**Student:** For mass-difference scattering I have
$$\frac1\tau=\frac{V_0\Gamma\omega^4}{4\pi v^3},\qquad \Gamma=\sum_i f_i\left(1-\frac{M_i}{\bar M}\right)^2,$$
with $V_0$ the volume per atom and $f_i$ the fraction of atoms with mass $M_i$. Where does it need the Debye relation $\omega=vq$?

**Lecturer:** In counting final states. Take $N$ sites, one atom per cell, and three branches with the same isotropic $\omega(q)$. To first order in $\Delta M_j=M_j-\bar M$, the perturbation is $-\tfrac12\sum_j\Delta M_j\dot{\mathbf u}_j^2$. Between one-phonon states of equal frequency its matrix element has magnitude
$$\frac{\hbar\omega}{2N}\,|\mathbf e\cdot\mathbf e'|\,\left|\sum_j\frac{\Delta M_j}{\bar M}e^{i(\mathbf q-\mathbf q')\cdot\mathbf R_j}\right|.$$
For uncorrelated masses, the squared sum averages to $N\Gamma$. The three final polarisations are orthonormal, so $\sum|\mathbf e\cdot\mathbf e'|^2=1$. Fermi's golden rule then gives the rate at which a phonon leaves its mode:
$$\frac1\tau=\frac{\pi}{2}V_0\Gamma\omega^2 g(\omega),\qquad g=\frac{q^2}{2\pi^2v_g},\qquad v_g=\frac{d\omega}{dq}.$$
Here $g$ counts states per branch, volume and angular frequency. Setting $q=\omega/v$ and $v_g=v$ returns your formula.

**Student:** Then with dispersion I just replace $v^3$ by $v_g^3$.

**Lecturer:** No. Since $q=\omega/v_p$, with $v_p$ the phase velocity, $v^3$ becomes $v_p^2v_g$. Let's test your version on an assumed dispersion,
$$\omega=\omega_m\sin\frac{\pi q}{2q_D},\qquad q_D^3=\frac{6\pi^2}{V_0}.$$
Its slope at $q=0$ is $v=\pi\omega_m/(2q_D)$. With $s=\omega/\omega_m$, we get $v_p=vs/\arcsin s$ and $v_g=v\sqrt{1-s^2}$. The rate is therefore multiplied by
$$\frac{v^3}{v_p^2v_g}=\frac{(\arcsin s/s)^2}{\sqrt{1-s^2}}=\left(1+\frac{s^2}{3}\right)\left(1+\frac{s^2}{2}\right)+\dots=1+\frac56s^2+\dots$$
Your replacement would give $1+\tfrac32s^2$.

**Student:** But suppose the disorder is weak, with an assumed $\Gamma$ = 2.0 × 10⁻⁴. Surely the correction is tiny too?

**Lecturer:** $\Gamma$ multiplies both terms, so it cancels from the relative correction. What matters is frequency. Define $\omega_D=vq_D=k_B\theta_D/\hbar$, so that $\omega_m=2\omega_D/\pi$ and
$$\frac1\tau=\frac{3\pi}{2}\Gamma\frac{\omega^4}{\omega_D^3}\left[1+\frac{5\pi^2}{24}\left(\frac{\omega}{\omega_D}\right)^2+\dots\right].$$
I use $\theta_D$ = 645 K (compiled value, Råsander 2015), read as $\hbar vq_D/k_B$.

| Phonon energy (meV) | First correction (%) | Full sine model (%) |
|---|---|---|
| 8 | 4.26 | 4.46 |
| 16 | 17.0 | 20.7 |

At 16 meV, the Debye rate is 5.46 × 10⁸ s$^{-1}$. The first correction raises it to 6.40 × 10⁸ s$^{-1}$.

**Student:** So the first term isn't the whole story at the higher energy.

**Lecturer:** Right: the full factor is larger. Both columns belong to the sine model with silicon's $\theta_D$. The dispersion enters through $g(\omega)$, for weak, uncorrelated mass disorder and three identical isotropic branches.

The plot below shows the relative correction to the Debye rate against phonon energy, with $\theta_D$ fixed at 645 K. The first correction follows the full sine model at low energy and falls increasingly below it as the energy rises, while your replacement of $v^3$ by $v_g^3$ overestimates the correction.

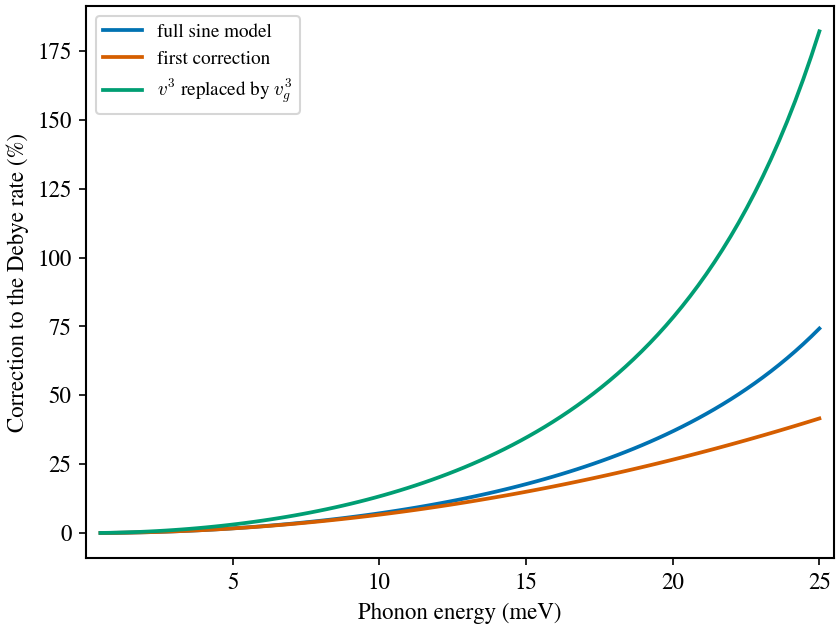

